# Three-peaked histogram of a random telegraph pixel

## Statement

A pixel on silicon carries one two-level trap. Its output, referred to the input and expressed in electrons, is $x(t)=A\,s(t)$ with $A>0$. The state is $s=1$ when the trap is filled and $s=0$ when it is empty. An empty trap captures at the constant rate $1/t_c$, and a filled trap emits at the constant rate $1/t_e$. The trap is stationary, the two samples are instantaneous, and other noise is absent until the last section.

Define

$$\frac1\tau=\frac1{t_c}+\frac1{t_e},\qquad p=\frac{\tau}{t_c},$$

where $p$ is the probability that the trap is filled. Double sampling at spacing $T$ forms $D=x(t+T)-x(t)$. Its histogram has three lines:

| Value of $D$ | Probability |
|---|---|
| $+A$ | $q$ |
| $0$ | $1-2q$ |
| $-A$ | $q$ |

$$q=p(1-p)\left[1-e^{-T/\tau}\right]. \tag{1}$$

The rms value $\sigma=\sqrt{\langle D^2\rangle}$ and the step are related by

$$A=\frac{\sigma}{\sqrt{2q}}. \tag{2}$$

**Setting.** The trap is slow, with $\tau=$ 1 ms, and the sampling interval is $T=$ 2 µs. The occupancy is assumed to be $p=$ 0.3, and the given rms value is $\sigma=$ 0.2 electrons. Equation (2) then gives a step of 6.90 electrons.

## Wrong attempt: the step read from a Gaussian width

**This attempt is wrong, and so is its answer.**

The difference $D$ has zero mean and rms value $\sigma$. Its histogram is taken to be a single Gaussian,

$$f(D)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-D^2/(2\sigma^2)}. \tag{W1}$$

One standard deviation is taken as the typical excursion. Since the trap causes the excursions, the typical excursion is identified with the trap step:

$$A_{\text{wrong}}=\sigma. \tag{W2}$$

For the setting this gives a step of 0.200 electrons. **Wrong answer.**

## The symptom

For a two-level trap, $D^2$ equals $A^2$ when the two sampled states differ and zero when they agree. Hence

$$\sigma^2=A^2\,P(\text{states differ}).$$

Setting $A=\sigma$ requires $P(\text{states differ})=1$: the trap would have to change state between the samples of every pair. With finite $t_c$ and $t_e$ this is impossible, because the trap makes no transition during $T$ with probability

$$(1-p)\,e^{-T/t_c}+p\,e^{-T/t_e}>0.$$

In the setting, $t_c=\tau/p=$ 3.33 ms and $t_e=\tau/(1-p)=$ 1.43 ms. The probability of no transition is 0.99916, whereas (W2) needs it to be zero.

## The faulty line

The Gaussian assumption (W1) leads to the faulty identification (W2). The rms value averages over all pairs, including those with $D=0$. It therefore combines the size of a step with the probability of seeing one, and (W2) leaves out that probability.

## Mended derivation

**Transition probabilities.** Let $P(t)$ be the probability that the trap is filled at time $t$ after the first sample, for a known initial state. Capture adds to $P$ and emission removes from it:

$$\frac{dP}{dt}=\frac{1-P}{t_c}-\frac{P}{t_e}=\frac{p-P}{\tau}.$$

The solution is

$$P(t)=p+[P(0)-p]\,e^{-t/\tau}.$$

For an initially empty trap, $P(0)=0$, so the probability of finding it filled at the second sample is

$$P(0\to1)=p\left[1-e^{-T/\tau}\right].$$

For an initially filled trap, $P(0)=1$, so the probability of finding it empty is

$$P(1\to0)=1-P(T)=(1-p)\left[1-e^{-T/\tau}\right].$$

**Weights of the lines.** By stationarity, the first sample finds the trap empty with probability $1-p$ and filled with probability $p$. Therefore

$$P(D=+A)=(1-p)\,P(0\to1)=q,$$

$$P(D=-A)=p\,P(1\to0)=q.$$

The remaining probability, $1-2q$, belongs to $D=0$. This proves (1). The side lines have equal weights even when $p\neq 1/2$, because the rarer initial state has the larger probability of being left.

**The step from the moments.** The three lines give

$$\langle D\rangle=0,\qquad \langle D^2\rangle=2qA^2,\qquad \langle D^4\rangle=2qA^4.$$

The second moment proves (2). The ratio of the fourth to the second moment gives the step without knowledge of $p$, $\tau$ or $T$:

$$A=\sqrt{\frac{\langle D^4\rangle}{\langle D^2\rangle}}. \tag{3}$$

The same moments expose the Gaussian assumption. The ratio $\langle D^4\rangle/\langle D^2\rangle^2$ is 3 for a zero-mean Gaussian and $1/(2q)$ for the trap. In the setting the latter is 1190.

**Short sampling interval.** To first order in $T/\tau$, (1) becomes

$$q\simeq p(1-p)\frac{T}{\tau}=\frac{T}{t_c+t_e}.$$

At this order, the weight of each side line is the sampling interval divided by the mean duration of one capture–emission cycle.

## Size of the error

Equations (2) and (W2) give

$$\frac{A_{\text{wrong}}}{A}=\sqrt{2q}.$$

| Quantity in the setting | Value |
|---|---|
| Probability $q$ of each side line | 4.20 × 10⁻⁴ |
| Given rms value $\sigma$ | 0.2 electrons |
| Wrong step | 0.200 electrons |
| Correct step | 6.90 electrons |
| Correct step divided by wrong step | 34.5 |
| Underestimate relative to correct step | 97.1 % |

The correct step and the error in the table depend on the assumed occupancy. A lower bound on the error factor does not. Since $p(1-p)\le 1/4$,

$$\frac{A}{A_{\text{wrong}}}\ge\sqrt{\frac{2}{1-e^{-T/\tau}}},$$

with equality at $p=1/2$. For the given $\tau$ and $T$ the bound is 31.6. The slip therefore makes the step too small by at least this factor, whatever the occupancy.

## Lines broadened by readout noise

Now add to $D$ an independent Gaussian noise of zero mean and standard deviation $r$. Each line becomes a Gaussian of that width, and the density of the histogram is

$$f(D)=(1-2q)\,g(D)+q\,g(D-A)+q\,g(D+A),$$

$$g(D)=\frac{1}{r\sqrt{2\pi}}\,e^{-D^2/(2r^2)}.$$

Independence makes the variances add:

$$\sigma_{\text{tot}}^2=r^2+2qA^2.$$

The step obtained from the total rms value is therefore

$$A=\sqrt{\frac{\sigma_{\text{tot}}^2-r^2}{2q}}.$$

Take an assumed $r=$ 0.5 electrons and the same trap. The total rms value is 0.539 electrons, while the step remains 6.90 electrons. The density at $D=A/2$ is lower than at both $D=0$ and $D=A$, so a minimum separates the central peak from the side peak. By symmetry the same holds on the negative side. The separation of the peaks gives the trap step, and their weights give the probability of a change of state.

The plot below shows the density $f(D)$ on a logarithmic scale for the trap of the setting, with $p=$ 0.3 and $r=$ 0.5 electrons. Two low side peaks stand at $D=\pm A$, which is 6.90 electrons on either side of the tall central peak, and a deep minimum separates each of them from it.

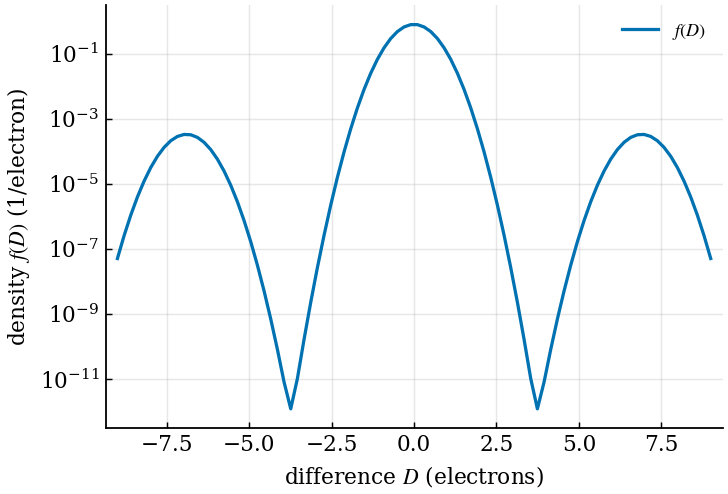

